EMISSIVITY CHANGES AND GROWTH RATE IN SiH₄ EPITAXY: QUESTION AND SOLUTION KEY

QUESTION

A lamp-heated silicon wafer with an oxide pattern on its front face grows epitaxial silicon from SiH₄ in the open windows. The lamp power is fixed, with no feedback from the wafer temperature. In the reference state the wafer is at 650 °C, the oxide covers a fraction 0.3 of the front face, the surroundings are cold, and growth is limited by surface kinetics with an assumed activation energy E = 2.0 eV.

For each change below, predict the sign and size of the response by reasoning, then calculate it. Each part starts again from the reference state.

(a) The total emissivity ε of the wafer rises by 2 %; its lamp absorptance A stays the same.
(b) A and ε both rise by 2 %.
(c) The oxide coverage of the front face rises from 0.3 to 0.5. Assumed values are A_s = 0.68 and ε_s = 0.70 for bare silicon areas, and A_o = 0.80 and ε_o = 0.76 for oxide-covered areas.
(d) The lamp power is first reduced so that the wafer runs at 600 °C. What does the emissivity rise of part (a) do now?
(e) The chamber walls are at 300 °C, and the lamp power is first reset to give 650 °C. What does the emissivity rise of part (a) do now?
(f) The gas flow is reduced until the transport-limited growth rate is an assumed 4 times the kinetic growth rate of the reference state. What does the emissivity rise of part (a) do now?

PREMISES AND CONVENTIONS

T is the absolute temperature, uniform over the wafer, and k is Boltzmann's constant. A is the fraction of the incident lamp power P that the wafer absorbs. ε is the total hemispherical emissivity averaged over the radiating area S, which comprises both faces. The wafer is opaque and loses heat by radiation alone. A and ε do not depend on T within each comparison. The SiH₄ partial pressure in the bulk gas is fixed; in parts (a) to (e) it is also the partial pressure at the surface. Subscript 1 marks the state before a change and subscript 2 the steady state after it. The growth-rate error is (G₂ − G₁)/G₁, where G is the growth rate on open silicon.

THE GENERAL RESULT (5 marks)

In steady state, absorbed lamp power equals radiated power. With σ the Stefan–Boltzmann constant and cold surroundings,

A P = ε σ S T⁴.   (1)

Take the logarithm and differentiate at fixed P and S:

dT/T = (1/4) d ln(A/ε).   (2)

In the kinetic regime G = G₀ exp(−E/(kT)), with G₀ and E independent of T. Hence d ln G = [E/(kT)] dT/T, and with (2)

dG/G = M d ln(A/ε),   M = E/(4kT).   (3)

The radiation balance divides a relative change by 4, and the Arrhenius law multiplies it by E/(kT). The net effect is an amplification when E > 4kT. At T₁ = 923.15 K, 4kT₁ is 0.318 eV, E/(kT₁) is 25.1 and M is 6.29. In this model a small relative change of A/ε therefore appears in the growth rate multiplied by 6.29.

For a finite change let r = (A₂/ε₂)/(A₁/ε₁). Equation (1) gives

T₂ = T₁ r^(1/4),   (4)

and insertion in the Arrhenius law gives

G₂/G₁ = exp{[E/(kT₁)] [1 − r^(−1/4)]}.   (5)

For r close to 1, 1 − r^(−1/4) tends to (1/4) ln r, which returns (3). Below, (3) serves for the reasoned estimate and (5) for the calculation.

The growth-rate error (G₂ − G₁)/G₁ is plotted against the relative change of A/ε, r − 1, for kinetic growth with cold surroundings, a starting temperature of 650 °C and E = 2.0 eV. The full result (5) touches the straight line from (3) at zero change and lies above it on both sides. The estimate therefore overstates losses and understates gains, and the discrepancy grows with the size of the change.

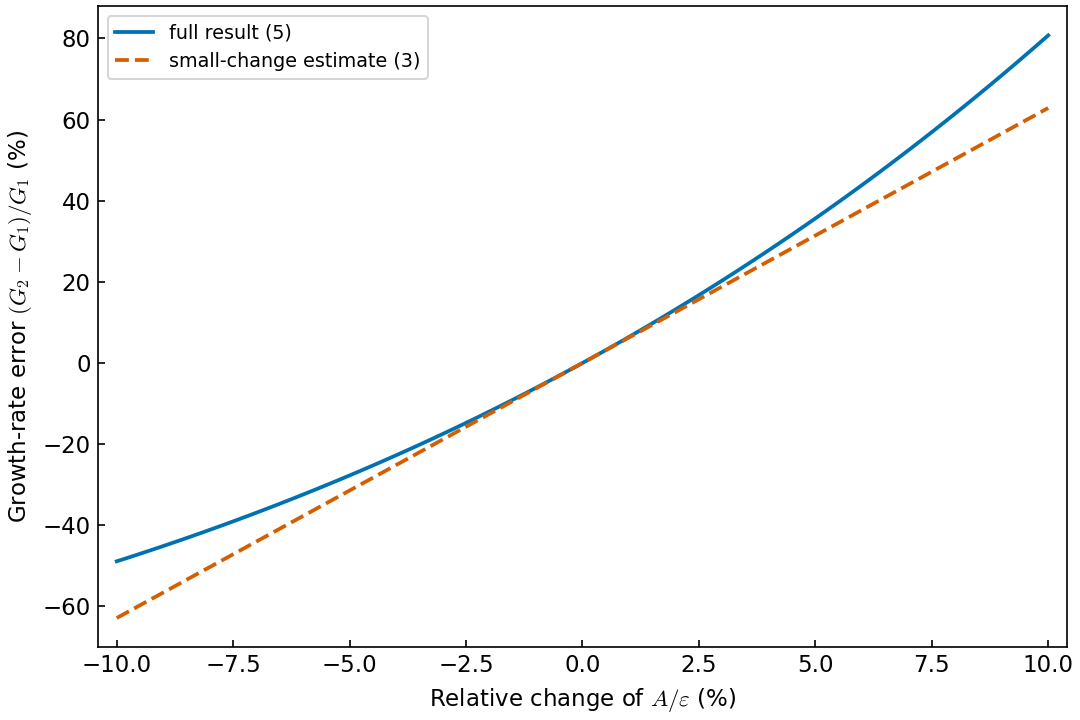

(a) EMISSIVITY UP, ABSORPTANCE UNCHANGED (3 marks)

Reasoning. The wafer absorbs the same power but radiates more at a given temperature. It must cool until the radiated power again equals the absorbed power, and colder silicon grows more slowly. Both signs are negative. The size follows from (3): 2 % times M is a growth-rate loss of about 12.6 %.

Calculation. Here r = 1/(1 + δ), with δ the relative emissivity rise. Equation (4) gives a temperature drop of 4.56 K. Equation (5) becomes

G₂/G₁ = exp{−[E/(kT₁)] [(1 + δ)^(1/4) − 1]} = 0.8827.

The growth rate falls by 11.7 %.

(b) BOTH QUANTITIES UP BY THE SAME FACTOR (2 marks)

Reasoning. The wafer absorbs more lamp power and loses more heat in the same proportion. The temperature at which the two balance does not move, so the growth rate does not change.

Calculation. r = (1 + δ)/(1 + δ) = 1. Equations (4) and (5) give T₂ = T₁ and G₂ = G₁. A change of emissivity by itself thus does not determine the error; the change of the ratio A/ε does.

(c) MORE OXIDE ON THE FRONT FACE (5 marks)

Model. The lamps irradiate both faces equally, the back face is bare silicon, and the areas contribute in proportion to their size. The front face is half of the total area, so for an oxide coverage f

A = A_s + (f/2)(A_o − A_s),
ε = ε_s + (f/2)(ε_o − ε_s).

Reasoning. With the assumed values, more oxide raises both A and ε, and the two effects oppose each other. Differentiation of ln A − ln ε shows which one wins:

d ln(A/ε)/df = (1/2)(A_o ε_s − A_s ε_o)/(A ε).   (6)

The terms in f cancel in the numerator. The sign is therefore fixed by a comparison of two ratios: the wafer heats up if A_o/ε_o exceeds A_s/ε_s. Here the ratios are 1.05 and 0.971, so temperature and growth rate both rise. Equation (6), evaluated at the initial coverage and multiplied by the coverage change, gives an increase of 0.873 % in A/ε. Multiplied by M, this predicts a growth-rate gain of about 5.49 %.

Calculation.
Before: A₁ = 0.6980, ε₁ = 0.7090.
After: A₂ = 0.7100, ε₂ = 0.7150.
Ratio: r = 1.0087.

Equation (4) gives a temperature rise of 1.99 K, and (5) gives G₂/G₁ = 1.056. The growth rate rises by 5.56 %.

To return to the reference temperature, P must be multiplied by 1/r, since (1) keeps T fixed when A P/ε is fixed. This is a lamp-power reduction of 0.858 %.

(d) LOWER GROWTH TEMPERATURE (3 marks)

Reasoning. By (2), the relative temperature error does not depend on T. The error in kelvin is therefore smaller on the colder wafer. The growth-rate error behaves the other way, because M is proportional to 1/T: the loss must be larger than in part (a). With E unchanged, M rises from 6.29 to 6.65, and the predicted loss is about 13.3 %.

Calculation. By (1), the initial step to 600 °C requires a lamp-power reduction of 20.0 %. The emissivity rise then lowers the temperature by 4.31 K. Equation (5), with the new starting temperature, gives G₂/G₁ = 0.8764, a loss of 12.4 % relative to the growth rate at 600 °C before the emissivity rise. The logarithm of G₂/G₁ is larger in magnitude than in part (a) by the ratio of the two absolute starting temperatures, 1.057.

(e) WARM CHAMBER WALLS (4 marks)

Model. The walls surround the wafer and send it black-body radiation at the absolute wall temperature T_w. The wafer absorbs this radiation with an absorptance equal to ε.

Reasoning. A higher emissivity now increases the heat received from the walls as well as the heat lost. Part of the extra loss is compensated, so the wafer cools less than in part (a). The balance is

A P + ε σ S T_w⁴ = ε σ S T⁴,

or T⁴ − T_w⁴ = A P/(ε σ S). Differentiation at fixed P and T_w gives 4T³ dT = (T⁴ − T_w⁴) d ln(A/ε), hence

dT/T = (1/4)(1 − w) d ln(A/ε),   w = (T_w/T)⁴.   (7)

Both errors keep their negative sign, and the small-change response is multiplied by 1 − w = 0.851. The predicted growth-rate loss is about 10.7 %.

Calculation. With w taken at T₁, the balances before and after the emissivity rise give

T₂/T₁ = [w + (1 − w)/(1 + δ)]^(1/4) = 0.99580.

The temperature falls by 3.88 K. The Arrhenius law gives G₂/G₁ = exp{[E/(kT₁)] (1 − T₁/T₂)} = 0.8994, a loss of 10.1 %.

(f) PARTIAL TRANSPORT LIMITATION (4 marks)

Model. The surface reaction is first order in SiH₄, and the mass-transfer coefficient does not depend on the wafer temperature. Let G_k be the growth rate that the bulk-gas concentration would give at the surface, and G_t the rate at zero surface concentration. If y is the ratio of surface to bulk concentration, equal supply and consumption require

G = G_k y = G_t (1 − y).

Elimination of y gives

G = G_k G_t/(G_k + G_t).   (8)

Reasoning. The wafer cools as much as in part (a), because the heat balance has not changed. The temperature acts on G_k and leaves G_t alone, so the growth rate responds less. From (8),

d ln G = [G_t/(G_k + G_t)] d ln G_k.

The bracket is 0.800, and the predicted loss is about 10.1 %.

Calculation. Let s = G_t/G_k before the emissivity rise, and let q be the ratio of G_k after the rise to G_k before it. This q is the result of part (a), 0.8827. Equation (8) gives

G₂/G₁ = q(1 + s)/(q + s) = 0.9039.

The growth rate falls by 9.61 %.

SUMMARY OF CALCULATED RESPONSES

Part | Temperature change | Growth-rate error
(a) | −4.56 K | −11.7 %
(b) | none | none
(c) | +1.99 K | +5.56 %
(d) | −4.31 K | −12.4 %
(e) | −3.88 K | −10.1 %
(f) | −4.56 K | −9.61 %

These numbers belong to the model with the assumed parameters. The sign follows from the change of A/ε. For small changes, the size follows from M, multiplied by 1 − w for warm walls or by G_t/(G_k + G_t) for partial transport limitation.